Appendix: The known report matrix as a premise of root-cause identifiability

1. Result and conventions

Volume diagnosis sorts the reports of failing dies into m classes. Each report is taken to have one cause out of n, and xⱼ is the fraction of reports due to cause j, so that xⱼ ≥ 0 and Σⱼ xⱼ = 1. A vector x with these two properties is called a mixture. Cause j produces a report of class i with probability Aᵢⱼ. The classes are exhaustive and mutually exclusive, so each column of A sums to one. The report distribution p is then

p = A x.

The result is: if A is known, p determines x uniquely for every mixture if and only if A has full column rank.

Sufficiency. Let two mixtures x and x′ give the same p. Then A(x − x′) = 0, and full column rank gives x = x′.

Necessity. Let A have less than full column rank. Then there is a vector d ≠ 0 with A d = 0. Summing the rows of this equation gives Σⱼ dⱼ = 0, because the columns of A sum to one. Take the uniform mixture xⱼ = 1/n and set x′ = x + εd with 0 < ε ≤ 1/(n max|dⱼ|). No component of x′ is negative and its components sum to one, so x′ is a second mixture with the same p. Uniqueness fails for this x.

2. Where the premise enters

The premise examined here is that A is known. It enters the sufficiency proof in the step from A x = A x′ to A(x − x′) = 0. That step places the same matrix on both sides. If the two candidate explanations of p may use different matrices, the equation reads A x = A′x′, and full column rank of both matrices no longer implies x = x′.

The premise enters a second time when x is computed. Let B be the matrix obtained by calibration, with full column rank and columns that sum to one, and let A = B + E be the matrix that holds for the product. Each column of E sums to zero. With the left inverse G = (BᵀB)⁻¹Bᵀ, which satisfies G B = I, the computed fractions are

y = G p = G(B + E)x = x + G E x.

The error of y is therefore G E x. It is linear in E without approximation, as long as it is expressed through the true mixture x.

3. First correction

The true mixture is unknown, so the correction has to be expressed through y. Write T = G E. Then y = (I + T)x. If all eigenvalues of T have modulus below one, the inverse of I + T is a convergent series:

x = y − T y + T²y − …

The first correction to the computed fractions is thus −G E y, and the corrected estimate is

x⁽¹⁾ = y − G E y.

Its remaining error follows by inserting y = (I + T)x:

x⁽¹⁾ − x = (I − T)(I + T)x − x = −T²x.

The remaining error is quadratic in E.

The data can reveal part of E when there are more classes than causes. The residual of the fit is p − B y = (I − B G)E x, which is the part of E x outside the column space of B. For m = n the matrix B is square, G = B⁻¹ and B G = I, so the residual is zero whatever E is. The sum of the computed fractions gives no warning either. In the square case the unit column sums of B pass to B⁻¹, so the components of y sum to one for every E.

4. Opens on five metal layers

Consider opens on the metal layers M1 to M5. Each diagnosis report is a ranked suspect list, and its class is the layer of the first suspect. There are five causes and five classes. In the model, an open on layer j puts a suspect from a given adjacent layer first with probability s, and a suspect from layer j itself first otherwise. M1 and M5 have one neighbour each, the other layers have two. Hence

A = I − s L,

where L has diagonal entries 1, 2, 2, 2, 1, entries −1 between adjacent layers and zeros elsewhere. The probabilities are non-negative for 0 ≤ s ≤ 1/2.

The eigenvectors of L are vₖ(j) = cos[kπ(j − 1/2)/5] with k = 0, …, 4. For an inner layer, the addition theorem gives 2vₖ(j) − vₖ(j−1) − vₖ(j+1) = [2 − 2cos(kπ/5)]vₖ(j). The same equation holds at the ends, because the formula for vₖ gives vₖ(0) = vₖ(1) and vₖ(6) = vₖ(5). The eigenvalues are therefore

λₖ = 2 − 2cos(kπ/5) = 4 sin²(kπ/10),

and A has the eigenvalues 1 − sλₖ. The largest λₖ is λ₄, so A keeps full rank for 0 ≤ s < s_c with

s_c = 1/λ₄ = 0.2764.

At s = s_c the uniform mixture and the mixture xⱼ = [1 + v₄(j)]/5 give the same report distribution, in accordance with the necessity proof.

Now let calibration supply s₀ while the product has s, both below s_c. Then B = I − s₀L and E = −(s − s₀)L. The error and the first correction become

y − x = −(s − s₀)B⁻¹L x,
x⁽¹⁾ − y = (s − s₀)B⁻¹L y.

In the expansion of x in the vectors vₖ, the computation multiplies the k-th coefficient by

(1 − sλₖ)/(1 − s₀λₖ).

For s > s₀ this factor lies between zero and one for k ≥ 1. The computed profile then has smaller departures from uniformity in every mode than the true one. The relative error of a mode has modulus |s − s₀|λₖ/(1 − s₀λₖ), which grows with λₖ. Its largest value, at k = 4, is

ρ = |s − s₀|λ₄/(1 − s₀λ₄).

The denominator tends to zero as s₀ approaches s_c. A calibration error of fixed size therefore does more damage the closer the calibrated matrix is to losing rank.

5. Size of the correction

The numbers below belong to a model system. Its assumed parameters are a calibrated probability s₀ = 0.15, a product value s = 0.18, and a true mixture x dominated by M3, with the fractions 0.1, 0.1, 0.5, 0.2 and 0.1 for M1 to M5 in this order. The columns list the true fraction x, the report fraction p, the computed fraction y and the corrected fraction x⁽¹⁾. The correction uses the assumed difference s − s₀.

Layer | x | p | y | x⁽¹⁾
M1 | 0.100 | 0.100 | 0.095 | 0.098
M2 | 0.100 | 0.172 | 0.127 | 0.106
M3 | 0.500 | 0.374 | 0.461 | 0.492
M4 | 0.200 | 0.236 | 0.217 | 0.205
M5 | 0.100 | 0.118 | 0.101 | 0.099

The error y − x is -0.0393 for M3 and 0.0266 for M2. Relative to the true fractions these are -7.9 % and 26.6 %. The dominant layer is underestimated, and its minor neighbour M2 has the larger relative error. The first correction adds 0.0316 to the M3 fraction and leaves an error of -0.0077.

The remaining error has a bound. L and B are symmetric and commute, so T is symmetric and its eigenvalues have modulus at most ρ = 0.237. Since x⁽¹⁾ − x = −T(y − x), the Euclidean length of the remaining error is at most ρ times that of the original error.

All components of y are positive and they sum to one. Since B y = p as well, the pair (B, y) explains the report distribution as completely as the pair (A, x).

6. What remains undetermined if s is unknown

If s is left free, each trial value u below s_c gives a solution x(u) = (I − uL)⁻¹p, which is acceptable if no component is negative. Differentiating (I − uL)x(u) = p gives

dx/du = (I − uL)⁻¹L x(u).

At u = s₀ this slope, multiplied by s − s₀, is the first correction of Section 4. The correction is thus a step along a curve of solutions that share one report distribution.

Two points on this curve show its extent in the model. At u = 0 the solution is p itself, with an M3 fraction of 0.374. At u = 0.226 the M2 fraction reaches zero while the other four are positive, and the M3 fraction is 0.632. Both are mixtures, both belong to matrices of full column rank, and both reproduce p. Full column rank therefore secures a unique answer for a given u but does not select u.

The M3 fraction rises with u while the M2 fraction falls, as the plot of these two components of x(u) shows, with p held fixed at the report distribution of the model. The curves pass through the computed fractions at u = s₀ = 0.15 and through the true ones at u = s = 0.18. Beyond u = 0.226 the M2 fraction is negative, and the solutions plotted there are no longer mixtures.

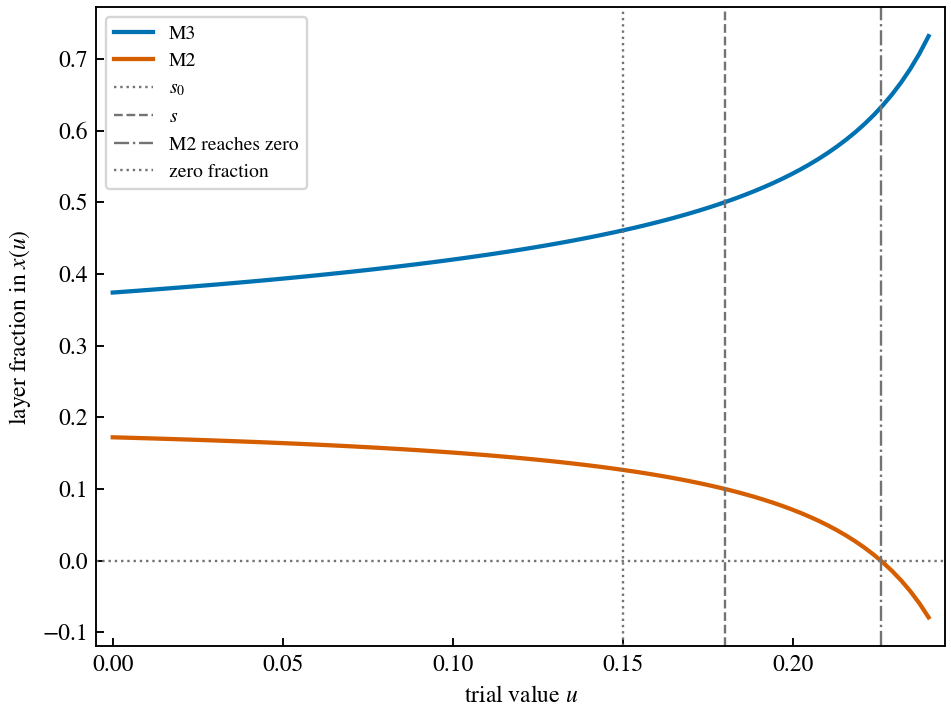

7. Report volume and calibration volume

Let p be replaced by the class frequencies of N independent reports. The computed M3 fraction is then the average over the reports of the entry G₃ᵢ, where i is the class of the report. Its mean is y₃ and its variance is

σ² = (Σᵢ pᵢG₃ᵢ² − y₃²)/N.

The standard deviation σ falls as 1/√N, whereas the error y₃ − x₃ does not depend on N. In the model the two are equal in magnitude at

N = (Σᵢ pᵢG₃ᵢ² − y₃²)/(y₃ − x₃)² = 500 reports.

Above this volume the calibration error of M3 exceeds one standard deviation of the sampling error, and further reports reduce the smaller of the two.

The calibration error itself falls with the number M of calibration opens. Let these be independent opens placed on M2, M3 or M4, with the same s as the product. Each puts an adjacent layer first with probability 2s. Half the observed fraction of such cases estimates s with variance

2s(1 − 2s)/(4M) = s(1 − 2s)/(2M).

To first order, an error δs in the calibrated value changes the M3 fraction by K δs, with K = (B⁻¹L y)₃ = 1.05 in the model. If the resulting standard deviation is to equal a tolerance t, then

M = K²s(1 − 2s)/(2t²).

For planning, s₀ takes the place of the unknown s. A tolerance t = 0.01 then requires M = 584 calibration opens. Halving t multiplies this number by four.

The identifiability result thus rests on two separate requirements. The rank condition makes the solution unique for a given matrix, and the calibration of s fixes which matrix is given. The factor (I − s₀L)⁻¹ links them, since it turns an error in s into an error in the layer fractions.